Mirror boundaries in coalesced WS₂: what if domain orientations are not independent?

The result under test

A closed WS₂ monolayer on stepped sapphire contains domains of two orientations, 0° and 60°. A line where a 0° domain meets a 60° domain is called a mirror boundary here. With N nuclei per area and a fraction p of 0° nuclei, the mean mirror-boundary length per area is

L_m = 4p(1−p)√N. (1)

The premises are:
• The nuclei are placed at random (a planar Poisson process) and start at the same time.
• All domains grow isotropically at the same speed and stop where they touch.
• The orientations of different nuclei are independent.

This page drops the third premise and keeps the others.

Where independence enters

Take two nuclei separated by a vector of length r. Their domains can meet only on the perpendicular bisector. A point on it, at distance t from the midpoint, lies at distance R = √(r²/4 + t²) from both nuclei. It belongs to the boundary if no third nucleus lies closer than R, which has probability exp(−πNR²). The mean boundary length of the pair is therefore

∫ exp[−πN(r²/4 + t²)] dt = exp(−πNr²/4)/√N, with t from −∞ to ∞.

There are ½N² d²r pairs per area with separation in d²r. The factor ½ counts each pair once. The boundary length per area from these pairs is

dL = ½N^(3/2) exp(−πNr²/4) d²r. (2)

Integration over the plane gives L = 2√N. Orientation has not been used so far.

Independence enters in the next step. Two independent nuclei differ in orientation with probability p(1−p) + (1−p)p = 2p(1−p), whatever their separation. This constant multiplies L and gives (1).

Dropping the premise

Let the substrate consist of patches. Each patch draws one orientation, 0° with probability p, and gives it to every nucleus on it. Different patches draw independently, and the nuclei are placed without regard to the patches. A single nucleus still has orientation 0° with probability p.

Let ρ(r) be the probability that two points separated by the vector r lie on the same patch. A pair can differ only if it lies on two patches, so

P(differ) = 2p(1−p)[1 − ρ(r)].

Weighting this with (2) gives

L_m = 4p(1−p)√N (1 − C),
C = (N/4) ∫ ρ(r) exp(−πNr²/4) d²r. (3)

C is the fraction of the mirror-boundary length that is lost. It does not depend on p. Since ρ ≥ 0, shared patches can only shorten the mirror boundaries at fixed N and p.

The first correction

If ρ vanishes beyond distances much shorter than 1/√N, the exponential in (3) can be replaced by 1:

C ≈ C₁ = (N/4) ∫ ρ(r) d²r. (4)

For a stepped surface, let the patches be pieces of terraces. All terraces have width w. Along each terrace, break points follow a Poisson process with mean spacing ℓ, independently of the other terraces. For two points offset by x across the steps and y along them:
• They share a terrace with probability 1 − |x|/w for |x| < w, and 0 otherwise.
• No break point lies between them with probability exp(−|y|/ℓ).

ρ is the product of the two. Its integral is w · 2ℓ, so

C₁ = Nwℓ/2,
L_m ≈ 4p(1−p)√N (1 − Nwℓ/2). (5)

The mean patch area is wℓ. The first relative correction is thus half the mean number of nuclei per patch.

Bounds on the correction

For u ≥ 0, 1 − u ≤ exp(−u) ≤ 1. Setting u = πNr²/4 in (3) and using

∫ ρ r² d²r = 2wℓ(w²/6 + 2ℓ²)

gives

C₁(1 − ε) ≤ C ≤ C₁, with ε = (πN/4)(w²/6 + 2ℓ²). (6)

A second upper bound needs no value of ℓ. Replacing exp(−|y|/ℓ) by 1 in (3) makes the y integral of exp(−πNy²/4) equal to 2/√N. The x integral is at most w. Hence

C ≤ w√N/2. (7)

Size for WS₂ on stepped sapphire with p = 0.95

The numbers below rest on p = 0.95 and these inputs:
• Nucleus density: N = 10⁸ cm⁻², assumed.
• Step height: c/6, assumed, with steps that rise along the c axis of sapphire. The compiled value c = 12.991 Å (Lallet 2009) gives 0.217 nm.
• Mean surface slope: 0.001, assumed. Step height divided by slope gives w = 217 nm.
• Mean spacing of break points along a terrace: ℓ = 200 nm, assumed.

The results are:
• All domain boundaries, 2√N: 2.000 × 10⁴ cm⁻¹.
• Mirror boundaries with independent orientations, from (1): 1900 cm⁻¹.
• First relative correction, C₁ = Nwℓ/2: 2.17 %.
• Mirror boundaries with the first correction, from (5): 1859 cm⁻¹.

To evaluate (3) in full, set z = |x|/w and s = |y|/ℓ:

C = Nwℓ · ∫₀¹ (1−z) exp(−πNw²z²/4) dz · ∫₀^∞ exp(−s − πNℓ²s²/4) ds.

This gives C = 2.04 % and L_m = 1861 cm⁻¹. By (6), C must lie between 2.02 % and 2.17 %, and it does.

Bound (7) limits the loss to 10.8 % for any ℓ, with N and w as above.

The full C bends away from the straight line C₁ as ℓ grows and stays below bound (7), whereas C₁ crosses that bound at ℓ = 1/√N = 1000 nm. The curves show the lost fraction of mirror-boundary length against ℓ, with N = 10⁸ cm⁻² and w = 217 nm held fixed.

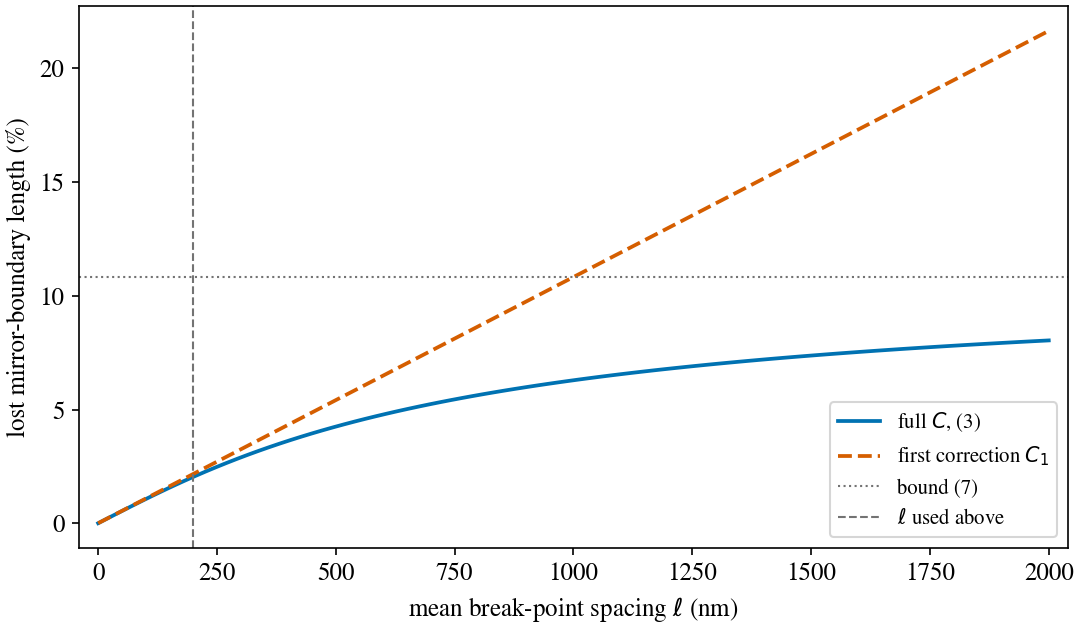

What this does to an inferred p

Suppose N and L_m are measured and (1) is solved for the minority fraction q = 1 − p. The root below ½ is

q′ = ½[1 − √(1 − L_m/√N)].

If the layer follows the patch model, L_m contains the factor 1 − C, and q′ comes out too small. With the full C from above, q′ = 4.89 %, while the model was built with q = 5 %. Dividing the measured L_m by 1 − C before solving removes this bias.

To remember

Independence turns the fraction of unlike pairs into a constant. When nuclei share patches, close pairs differ less often, and the first relative loss of mirror-boundary length is (N/4)∫ρ d²r. For terrace pieces this is Nwℓ/2.